\section*{One floating node and the charged disc}

An Al$_2$O$_3$ film is bombarded with Cs$^+$ over a disc of radius $R$, while an electron supply cancels part of the arriving charge. The remaining charge leaves sideways through a surface layer to a grounded rim. The aim is the potential at the centre of the disc, found first from a network with a single unknown and then from the continuous layer.

Cover the text below each \textbf{Predict} line until you have written down your own answer.

\subsection*{Premises and conventions}

\begin{itemize}
\item The state is steady, and everything depends on the radius $r$ alone.
\item $J_+>0$ is the charging current density with the electron supply off, counting all charge that arrives at and leaves the surface. Electrons cancel a fraction $f$ of it, with $0\le f<1$. The net density is
\begin{equation}
J=(1-f)\,J_+ ,
\end{equation}
and it is uniform over the disc. $J_+$ depends neither on $f$ nor on the surface potential.
\item The surface layer is ohmic with uniform sheet resistance $R_s$: a strip of length $\ell$ and width $w$ has resistance $R_s\ell/w$. No current passes through the thickness of the film.
\item The rim $r=R$ is at $V=0$, and all potentials are measured from it.
\end{itemize}

The numerical case has $J_+=$ 0.5 A\,m$^{-2}$, $f=$ 0.9 and $R=$ 0.1 mm. The sheet resistance is an assumed parameter, $R_s=$ 100 G$\Omega$ per square, so the voltages below belong to the model and are not properties of alumina. The net density is $J=$ 0.0500 A\,m$^{-2}$.

\subsection*{Step 1: build the smallest network}

Put one node at the centre and one at the rim. The rim node is grounded, so the centre potential $V_0$ is the single unknown. Divide the disc at the circle halfway between the nodes, $r=R/2$. Charge landing inside this circle is assigned to the centre node, and charge landing outside it to the rim node.

The two nodes are joined by one link. Its length is the distance between the nodes, $R$. Its width is the circumference of the dividing circle, $2\pi(R/2)=\pi R$. Its resistance is therefore
\begin{equation}
\mathcal R_0=\frac{R_s R}{\pi R}=\frac{R_s}{\pi}.
\end{equation}

\textbf{Predict.} What fraction of the total net current $\pi R^2J$ flows through the link?

\textbf{Answer.} One quarter. The inner circle has half the radius and a quarter of the area, so
\begin{equation}
I_0=\pi\left(\frac R2\right)^2J=\frac{\pi R^2J}{4}.
\end{equation}
The other three quarters enter the grounded node directly and do not affect $V_0$. Sending the whole current through the link would have made the answer four times too large.

Ohm's law for the link now gives
\begin{equation}
V_0=I_0\mathcal R_0=\frac{J R_s R^2}{4}.
\end{equation}

In numbers, a current of 0.393 nA flows through 31.8 G$\Omega$, and the centre stands at 12.5 V.

\subsection*{Step 2: add a node and see what moves}

A network this coarse might give a value that changes on refinement. To test this, set $h=R/2$ and place nodes at $r=0$, $h$ and $2h=R$, the last one grounded. The dividing circles now lie at $h/2$ and $3h/2$.

By the same rules the link resistances are
\begin{equation}
\frac{R_s h}{2\pi(h/2)}=\frac{R_s}{\pi},\qquad
\frac{R_s h}{2\pi(3h/2)}=\frac{R_s}{3\pi}.
\end{equation}
The centre node collects $\pi Jh^2/4$. The ring node collects the charge between the two circles, $\pi J(9/4-1/4)h^2=2\pi Jh^2$.

\textbf{Predict.} The ring node is halfway to the rim. Is its potential half that of the centre, more than half, or less?

\textbf{Answer.} Current conservation at the two floating nodes reads
\begin{equation}
\frac{\pi}{R_s}
\begin{pmatrix}1&-1\\-1&4\end{pmatrix}
\begin{pmatrix}V_0\\V_1\end{pmatrix}
=\pi Jh^2
\begin{pmatrix}1/4\\2\end{pmatrix}.
\end{equation}
The determinant of the integer matrix is 3, and its inverse is
\begin{equation}
\begin{pmatrix}1&-1\\-1&4\end{pmatrix}^{-1}
=\frac13\begin{pmatrix}4&1\\1&1\end{pmatrix}.
\end{equation}
Hence
\begin{equation}
V_0=JR_sh^2=\frac{JR_sR^2}{4},\qquad
V_1=\frac34JR_sh^2=\frac{3JR_sR^2}{16}.
\end{equation}
The centre value has not moved. The ring stands at three quarters of it, here 9.38 V, which is more than half. The outer link carries nine times the current of the inner one through a third of its resistance, so it takes three times the voltage drop.

\subsection*{Step 3: allow any number of nodes}

Take $h=R/N$ with nodes at $r_k=kh$, where $k=0,1,\dots,N$ and node $N$ is grounded. The link from node $k$ to node $k+1$ crosses the dividing circle of radius $\rho_k=(k+\tfrac12)h$. In the steady state it carries all the charge that lands inside that circle.

\textbf{Predict.} How does the voltage drop across a link grow with $k$?

\textbf{Answer.} It grows linearly. The current is proportional to $\rho_k^2$ and the resistance to $1/\rho_k$:
\begin{equation}
V_k-V_{k+1}
=\pi\rho_k^2J\,\frac{R_sh}{2\pi\rho_k}
=\frac{JR_sh\rho_k}{2}
=\frac{JR_sh^2}{4}(2k+1).
\end{equation}
Add the drops from node $m$ to the rim. Because $2k+1=(k+1)^2-k^2$, the sum telescopes:
\begin{equation}
V_m=\frac{JR_sh^2}{4}\sum_{k=m}^{N-1}(2k+1)
=\frac{JR_sh^2}{4}(N^2-m^2)
=\frac{JR_s}{4}(R^2-r_m^2).
\end{equation}
At $m=0$ the number of nodes drops out. One floating node gives the same centre potential as any larger number.

\subsection*{Step 4: compare with the continuous layer}

Let $K(r)$ be the outward sheet current per unit width. The charge landing inside radius $r$ must cross the circle of that radius:
\begin{equation}
2\pi rK(r)=\pi r^2J .
\end{equation}
Ohm's law in the layer is $K=-(1/R_s)\,dV/dr$, so
\begin{equation}
\frac{dV}{dr}=-\frac{JR_s\,r}{2}.
\end{equation}
Integration with $V(R)=0$ gives the general statement,
\begin{equation}
V(r)=\frac{JR_s}{4}(R^2-r^2),\qquad V(0)=\frac{JR_sR^2}{4}.
\end{equation}

\begin{center}
\begin{tabular}{lcc}
\hline
Description & $V$ at $r=0$ & $V$ at $r=R/2$\\
\hline
One floating node & $JR_sR^2/4$ & no node there\\
Two floating nodes & $JR_sR^2/4$ & $3JR_sR^2/16$\\
Continuous layer & $JR_sR^2/4$ & $3JR_sR^2/16$\\
\hline
\end{tabular}
\end{center}

\textbf{Predict.} Which property of the continuous solution makes the network agree at every node?

\textbf{Answer.} The slope $dV/dr$ is linear in $r$. The integral of a linear function over an interval equals the length of the interval times the value at its midpoint. The network uses exactly this product, $h$ times the slope at $\rho_k$, for each link.

\subsection*{Step 5: remove the uniform current}

The linear slope came from the uniform $J$. Replace the uniform density by $J(r)=2Jr^2/R^2$, which delivers the same total current $\pi R^2J$ but concentrates it towards the rim.

\textbf{Predict.} Does the centre potential rise or fall, and does the one-node network still give it?

\textbf{Answer.} The current landing inside radius $r$ is now $\pi Jr^4/R^2$. In the continuous layer
\begin{equation}
V(0)=\int_0^R\frac{R_s}{2\pi r}\,\frac{\pi Jr^4}{R^2}\,dr=\frac{JR_sR^2}{8},
\end{equation}
half the uniform value. The one-node network collects $\pi JR^2/16$ inside $r=R/2$ and gives
\begin{equation}
V_0=\frac{R_s}{\pi}\,\frac{\pi JR^2}{16}=\frac{JR_sR^2}{16},
\end{equation}
which is too small by a factor of two. The agreement found in Steps 1 to 4 therefore rests on the uniform net current density, which is restored from here on.

\subsection*{Step 6: turn the potential into a bound on $J$}

Let the spectrometer detect singly charged negative ions, of charge $-e$. An ion that leaves the surface at potential $V$ reaches the spectrometer with a kinetic energy lower by $eV$ than an ion emitted with the same initial energy at $V=0$. Let $\Delta E$ be the largest energy shift that the spectrometer accepts at fixed settings. Ions from radius $r$ are then accepted when $eV(r)\le\Delta E$.

\textbf{Predict.} At which point of the disc must this condition be imposed so that it holds everywhere?

\textbf{Answer.} At the centre, since $V(r)$ falls steadily towards the rim. The condition $eV(0)\le\Delta E$ becomes
\begin{equation}
J\le J_{\max}=\frac{4\,\Delta E}{e\,R_s R^2}.
\end{equation}
If $J_+>J_{\max}$, the electron supply must cancel at least the fraction
\begin{equation}
f_{\min}=1-\frac{J_{\max}}{J_+}.
\end{equation}

For an acceptance of $\Delta E=$ 5 eV the bound is $J_{\max}=$ 0.0200 A\,m$^{-2}$, and the required fraction is $f_{\min}=$ 0.960. The chosen $f=$ 0.9 falls short of it, and the centre potential of 12.5 V lies outside the acceptance.

\textbf{Predict.} Does the whole disc then drop out of the signal, or a part of it?

\textbf{Answer.} A part. Setting $eV(r_c)=\Delta E$ gives
\begin{equation}
\frac{r_c}{R}=\sqrt{1-\frac{\Delta E}{eV(0)}} ,
\end{equation}
which is 0.775 here. Ions from $r<r_c$ are rejected, and those from the outer ring are accepted. The accepted share of the disc area is $1-r_c^2/R^2=\Delta E/(eV(0))$, or 0.400.

The relative radius $r/R$ runs from the centre to the rim in the plot of the continuous-layer potential $V(r)$, drawn for $f=$ 0.9 and for $f_{\min}=$ 0.960, with $J_+=$ 0.5 A\,m$^{-2}$, $R=$ 0.1 mm and $R_s=$ 100 G$\Omega$ per square held fixed. At the smaller $f$ the curve lies above the acceptance limit $\Delta E/e$ inside $r_c$ and below it outside. At $f_{\min}$ it touches the limit only at the centre, so the whole disc is accepted.

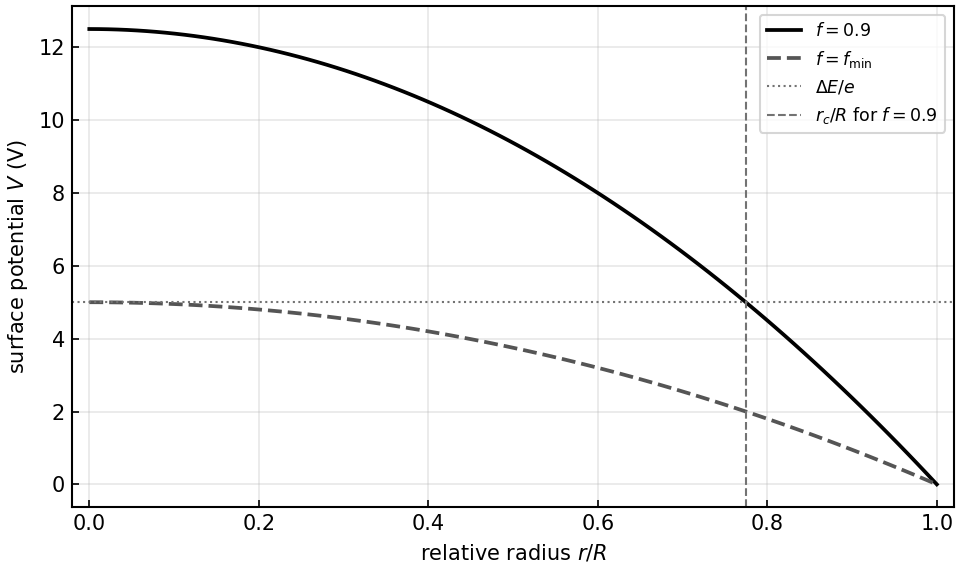

\subsection*{Step 7: a last prediction}

\textbf{Predict.} The total net current $I=\pi R^2J$ is held fixed and spread over a disc of twice the radius, with the grounded rim moved outwards to match. By what factor does the centre potential change?

\textbf{Answer.} It does not change. Substituting $J=I/(\pi R^2)$ gives
\begin{equation}
V(0)=\frac{I R_s}{4\pi},
\end{equation}
from which $R$ has cancelled. The density falls by four, while the factor $R^2$ rises by four. At fixed $R_s$, the acceptance therefore limits the total net current to
\begin{equation}
I\le\frac{4\pi\,\Delta E}{e\,R_s},
\end{equation}
which is 0.628 nA in the numerical case. Within this model, a centre potential that is too high is lowered by reducing the total net current or the sheet resistance, and not by spreading the same current over a larger disc.